Appendix. A four-level model of micromagnet electric-dipole spin resonance

1. Premises and the general statement

An electron of charge −e and effective mass m moves along x in a harmonic dot of angular frequency ω_orb. On this line the magnetic field has a uniform component B₀ along the spin axis z and a component bx along a perpendicular spin axis, b being the transverse gradient of the micromagnet. The magnetic field enters through the Zeeman term. The model has one valley, no nuclear spins and no intrinsic spin–orbit coupling. With Pauli matrices σ for the spin and a uniform electric field E₀ cos ωt along x,

H = H₀ + eE₀x cos ωt,
H₀ = p²/(2m) + ½mω_orb²x² + ½gμB(B₀σz + bxσx).   (1)

Here μB is the Bohr magneton, and g, b, B₀ and E₀ are positive. We write ε = ħω_orb and Δ = gμB B₀ and require Δ < ε. The Rabi frequency f_R is defined by the resonant spin-flip probability P(t) = sin²(πf_R t), so a π pulse lasts 1/(2f_R).

The general statement is that, for a weak gradient and ω ≪ ω_orb, f_R approaches

f₀ = gμB b eE₀/(2hmω_orb²).   (2)

Equivalently, f₀ = gμB B₁/(2h), where B₁ = bx_E and x_E = eE₀/(mω_orb²) is the amplitude of the motion of the potential minimum.

2. Reduction to four states

With a single orbital state, x is a number, the drive is a multiple of the identity, and it causes no transition. The smallest model therefore has two orbitals, the oscillator states |0⟩ and |1⟩, each with spin ↑ or ↓. Their diagonal elements of x vanish, and

ℓ = ⟨1|x|0⟩ = √[ħ/(2mω_orb)].

Define τx = |0⟩⟨1| + |1⟩⟨0| and τz = |0⟩⟨0| − |1⟩⟨1|. Then x becomes ℓτx and, with the zero-point energy dropped,

H₀ = ½ε(1 − τz) + ½Δσz + λτxσx,   λ = ½gμB bℓ.   (3)

The parity τzσz commutes with (3), which splits into two 2 × 2 blocks, each with off-diagonal element λ. The block of |0↓⟩ and |1↑⟩ has diagonal elements −Δ/2 and ε + Δ/2. The block of |0↑⟩ and |1↓⟩ has Δ/2 and ε − Δ/2. Label the blocks d and u, and define

R_d = √[(ε + Δ)² + 4λ²],   tan θ_d = 2λ/(ε + Δ),
R_u = √[(ε − Δ)² + 4λ²],   tan θ_u = 2λ/(ε − Δ),

with both angles between 0 and π/2. The four energies are (ε ± R_d)/2 and (ε ± R_u)/2. The two lowest states form the qubit:

|d⟩ = cos(θ_d/2)|0↓⟩ − sin(θ_d/2)|1↑⟩,
|u⟩ = cos(θ_u/2)|0↑⟩ − sin(θ_u/2)|1↓⟩.

Their splitting is

ħω_q = (R_d − R_u)/2 = Δ(1 − η) + O(λ⁴),   η = 2λ²/(ε² − Δ²).   (4)

Since R_d² − R_u² = 4εΔ and R_d + R_u ≥ 2ε, the splitting obeys ħω_q ≤ Δ < ε.

3. The Rabi frequency in closed form

The operator τx reverses the parity, so it has no diagonal element in |d⟩ or |u⟩. Between them, the addition theorem for the sine gives

⟨u|τx|d⟩ = −sin θ,   θ = (θ_d + θ_u)/2.   (5)

Set ω = ω_q. The drive also connects each qubit state to the upper state of the opposite block. Both of these transitions have energy (R_d + R_u)/2 and are detuned from ħω_q by R_u. We assume eE₀ℓ ≪ R_u and keep the qubit pair, whose coupling is −eE₀ℓ sin θ cos ωt.

We also assume hf_R ≪ ħω_q and make the rotating-wave approximation, which keeps the co-rotating half of the cosine. The coupling in the rotating frame is then the constant −½eE₀ℓ sin θ. Starting from |d⟩, the electron reaches |u⟩ with probability sin²[eE₀ℓt sin θ/(2ħ)], so

f_R = eE₀|⟨u|x|d⟩|/h = (eE₀ℓ/h) sin θ.   (6)

To bring (6) into the form of (2), evaluate the double commutator with (3):

[H₀, [H₀, τx]] = ε²τx + 2ελτzσx.

Between ⟨u| and |d⟩ the left side equals (ħω_q)²⟨u|τx|d⟩, and ⟨u|τzσx|d⟩ = cos θ. With (5),

[ε² − (ħω_q)²] sin θ = 2ελ cos θ.

The definitions of λ and ℓ give 2λeE₀ℓ/(hε) = f₀. Hence, to all orders in the gradient within the four states,

f_R = f₀ cos θ/(1 − ω_q²/ω_orb²).   (7)

To first order in b, cos θ is replaced by 1 and ħω_q by Δ:

f_R = gμB b eE₀/[2hm(ω_orb² − ω²)],   ω = Δ/ħ.   (8)

For ω ≪ ω_orb this is (2), including its factor ½, which comes from the co-rotating half of the drive.

4. Comparison with the complete oscillator

Now keep all orbital levels n of (1). The conserved parity is (−1)ⁿσz, and |d⟩ and |u⟩ denote the lowest states of its two sectors. From [x, p] = iħ,

[H₀, [H₀, x]] = ε²x + ħ²gμB bσx/(2m) = ε²x + 2ελℓσx.

Taking the element between ⟨u| and |d⟩ gives

⟨u|x|d⟩ = −2ελℓ⟨u|σx|d⟩/[ε² − (ħω_q)²],

where ω_q is now the qubit frequency of the complete oscillator. For a weak resonant drive with ω_q < ω_orb, the first equality of (6) yields

f_R = f₀|⟨u|σx|d⟩|/(1 − ω_q²/ω_orb²).   (9)

As b → 0 the states become |0↓⟩ and |0↑⟩, the spin matrix element tends to 1, and (9) reduces to (8). The four-level model thus reproduces the term linear in b exactly, at any Δ < ε. The reason is that x|0⟩ = ℓ|1⟩: the first-order admixtures produced by the gradient lie within the four states.

The two models separate at the next order. In both, the first-order amplitudes of orbital |1⟩ in |d⟩ and |u⟩ are −a_d and −a_u, with a_d = λ/(ε + Δ) and a_u = λ/(ε − Δ). Level n enters at order λⁿ, so both have the expansion of ω_q given in (4). Normalising the states gives

complete oscillator:   ⟨u|σx|d⟩ = 1 − ½(a_u − a_d)² + O(λ⁴),
four levels:   cos θ = 1 − ½(a_u + a_d)² + O(λ⁴).

The difference is 2a_u a_d = η, so the rates (7) and (9), both linear in E₀, have the ratio

f_R(four levels)/f_R(oscillator) = 1 − η + O(λ⁴).   (10)

5. Numbers for a model ²⁸Si/SiGe dot

Take b = 0.1 T/μm, B₀ = 0.5 T and E₀ = 1000 V/m. The assumed parameters of the model are m = 0.2 times the free-electron mass, g = 2 and ε = 1 meV; the results below are those of this model.

The dipole length is ℓ = 13.8 nm, the Zeeman energy is Δ = 57.9 μeV, and the coupling is λ = 0.0799 μeV. The qubit frequency ω_q/(2π) is 14.0 GHz, which by (4) lies 179 Hz below Δ/h. The two ratios assumed small in Section 3 are eE₀ℓ/R_u = 0.0147 and hf_R/(ħω_q) = 3.82 × 10⁻⁵.

The potential minimum moves with amplitude x_E = 0.381 nm, giving B₁ = 0.0381 mT. The general statement (2) gives f₀ = 0.5333 MHz. The closed form (6) gives f_R = 0.5350 MHz and a π pulse of 934 ns.

The two factors in (7) account for the difference. The frequency denominator raises the rate by 0.336 %, while cos θ lowers it by a fraction 1.29 × 10⁻⁸. By (10), the truncation to four states changes the term of the rate linear in E₀ by a fraction η = 1.28 × 10⁻⁸.

The table compares (6) with the complete oscillator, diagonalised numerically with 20 orbital levels. The ratio Δ/ε = 0.0579 is held fixed. The first row is the dot above, and the other rows use larger assumed couplings.

λ/ε            f_R/f₀, four levels     f_R/f₀, oscillator
7.99 × 10⁻⁵     1.00336                 1.00336
0.01            1.00316                 1.00336
0.1             0.98363                 1.00316
0.3             0.85905                 1.00190

Equation (8) gives f_R/f₀ = 1.00336 for every row, and both models match it in the first row to the digits shown.

The coupling λ/ε is varied continuously in the figure, which shows f_R/f₀ for both models at fixed Δ/ε = 0.0579. At weak coupling both lie on the value given by (8), 0.336 % above the general statement (2). As the coupling grows, the four-level rate falls away, as (10) predicts: at λ/ε = 0.1 it is 2.0 % below (8), while the rate of the complete oscillator is only 0.020 % below it.

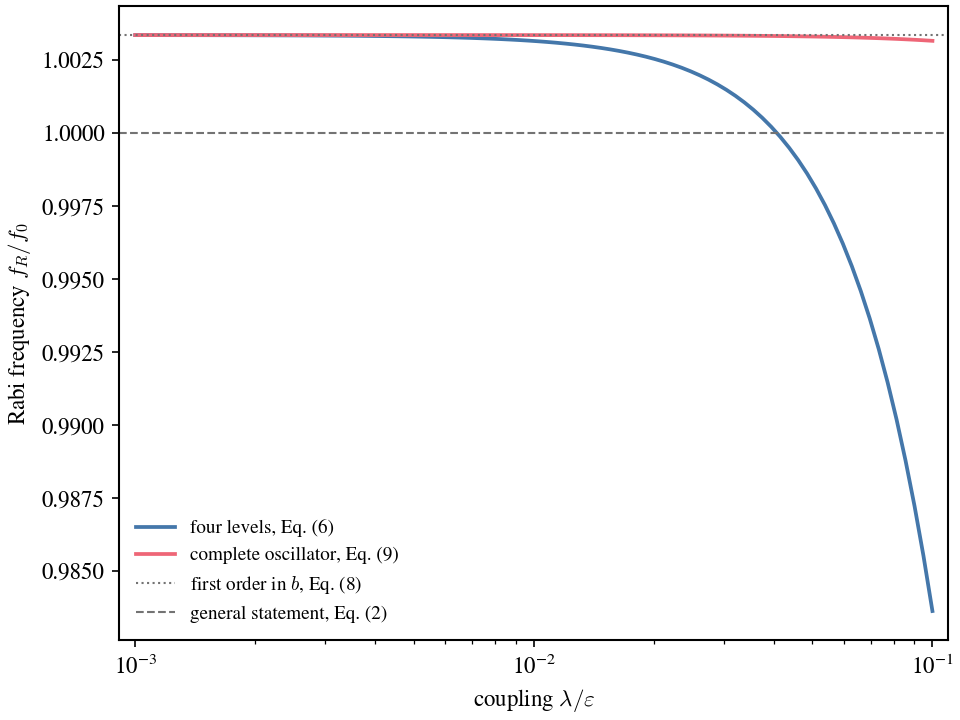

For a weak resonant drive, (2) thus follows from two further conditions. The first, λ ≪ ε − Δ, reduces both (7) and (9) to (8). The second, Δ ≪ ε, reduces (8) to (2): f₀ falls short of (8) by the fraction (Δ/ε)², which reaches 1 % at Δ = ε/10, or B₀ = 0.864 T in the model dot.